# Kahn–Briat exchange and the orthogonalisation slip

## Statement

Two electrons occupy natural magnetic orbitals $a$ and $b$: the real, normalised, singly occupied orbitals of two fragments, with overlap $0<S<1$. The Hamiltonian is $h(1)+h(2)+e^2/(4\pi\varepsilon_0r_{12})$, where $h$ contains both cores. Define

$$h_{aa},h_{bb}=\alpha\pm\delta/2,\quad h_{ab}=\beta,\quad t=\beta-\alpha S,\quad j=(a^2|b^2),\quad k=(ab|ab),$$

with $(\rho|\sigma)$ the Coulomb repulsion between two densities. The spin Hamiltonian is $-J\,\mathbf s_a\cdot\mathbf s_b$. The Heitler–London singlet and triplet give

$$J=E_\mathrm S-E_\mathrm T=\frac{2(k-jS^2)+4tS}{1-S^4}.\tag{1}$$

To order $S^2$ this is $2k+4\beta S$ if the zero of $h$ is chosen so that $2\alpha+j=0$. For $t<0$ the antiferromagnetic term is

$$J_\mathrm{AF}=4tS\simeq-2S\sqrt{\Delta^2-\delta^2},\tag{2}$$

where $\Delta$ is the gap between the two molecular orbitals of $h$. The last form requires $S^2\ll1$ and $S^2\delta^2\ll4t^2$.

## A wrong attempt

**W1.** Form the orthonormal orbitals $a'=pa+qb$ and $b'=qa+pb$, with $p,q=\tfrac12[(1+S)^{-1/2}\pm(1-S)^{-1/2}]$.

**W2.** They span the same space, so insert them in (1) and set $S=0$.

**W3.** The wrong answer follows:

$$J_\mathrm{wrong}=2k',\qquad k'=(a'b'|a'b'),\qquad a'b'=\frac{ab-\tfrac S2(a^2+b^2)}{1-S^2}.$$

## Symptom

As a Coulomb self-energy, $k'$ is positive and independent of $t$. W3 therefore predicts a triplet ground state however strong the bonding. Yet the singlet with both electrons in the lower molecular orbital has a one-electron energy $\Delta$ below the triplet's. At fixed repulsion integrals it lies lower once $\Delta$ is large enough.

## Faulty line

W2 fails. With $|ab\rangle=a(1)b(2)$, inverting W1 gives

$$|ab\rangle-|ba\rangle=\sqrt{1-S^2}\,\big(|a'b'\rangle-|b'a'\rangle\big),$$

$$|ab\rangle+|ba\rangle=|a'b'\rangle+|b'a'\rangle+S\big(|a'a'\rangle+|b'b'\rangle\big).$$

The triplet is unchanged, but W2 replaces the singlet by a different state, discarding its components that are ionic in the orthogonalised basis.

## Mended derivation

Keep the states $(|ab\rangle\pm|ba\rangle)/\sqrt{2(1\pm S^2)}$. The Hamiltonian's direct element is $2\alpha+j$ and its exchange element is $2\beta S+k$, so

$$E_\mathrm{S,T}=\frac{2\alpha+j\pm(2\beta S+k)}{1\pm S^2},\qquad J=\frac{2k+4\beta S-2S^2(2\alpha+j)}{1-S^4}.$$

Substituting $\beta=t+\alpha S$ proves (1). The molecular orbital energies $\alpha+x$ satisfy $x^2-\delta^2/4=(t-xS)^2$. The difference of the roots obeys

$$\Delta^2-\delta^2=\frac{4t^2+S^2(1-S^2)\delta^2}{(1-S^2)^2},$$

which reduces to $4t^2$ under the stated conditions and proves (2).

## Size of the error

Model an oxamidato-bridged Cu(II)–Ni(II) pair by one electron in $a$ on copper and two in $b$ and $c$ on nickel, with $c$ orthogonal to $a$ and $b$ by symmetry. Assume that pair couplings add and that nickel keeps spin 1, so that $\mathbf s_b$ and $\mathbf s_c$ each project to $\mathbf S_\mathrm{Ni}/2$. The coupling becomes $-J_\mathrm{CuNi}\,\mathbf s_a\cdot\mathbf S_\mathrm{Ni}$ with $J_\mathrm{CuNi}=(J+J_{ac})/2$. The spin product is $-1$ in the doublet and $1/2$ in the quartet, so $E_\mathrm D-E_\mathrm Q=\tfrac32J_\mathrm{CuNi}$.

The assumed model parameters are:

- $S$ = 0.05, $t$ = −0.25 eV and $\delta$ = 0.5 eV;
- $j$ = 2.5 eV and $k$ = 15 meV;
- $U=(a^2|a^2)=(b^2|b^2)$ = 8 eV and $l=(a^2|ab)=(b^2|ab)$ = 0.26 eV;
- $J_{ac}$ = 1 meV, held fixed in both calculations.

Then $\Delta$ = 0.708 eV and $J_\mathrm{AF}$ = −50 meV; the square-root form in (2) gives −50.2 meV. The wrong attempt uses $k'=[k-2Sl+S^2(U+j)/2]/(1-S^2)^2$.

| Model result | Wrong | Mended |
|---|---|---|
| $J$ (meV) | 4.27 | −32.5 |
| $J_\mathrm{CuNi}$ (meV) | 2.64 | −15.8 |
| $E_\mathrm D-E_\mathrm Q$ (meV) | 3.95 | −23.6 |
| Ground state | quartet | doublet |

The slip raises the model's $J_\mathrm{CuNi}$ by 18.4 meV and reverses its sign.

Step W2 removes all dependence on $t$, as the plot of $J_\mathrm{CuNi}$ against $t$ shows, with $S$, $j$, $k$, $U$, $l$ and $J_{ac}$ held at the values above. The wrong coupling stays at 2.64 meV and always gives a quartet. The mended coupling falls linearly as $t$ becomes more negative and makes the doublet the ground state below $t$ = −0.0925 eV.

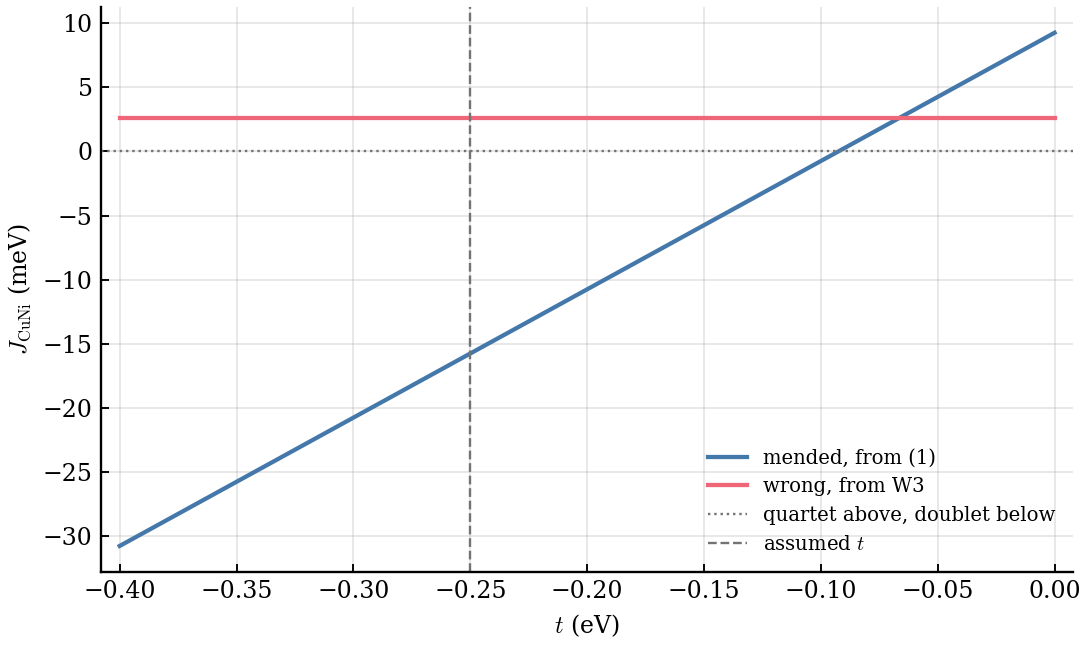

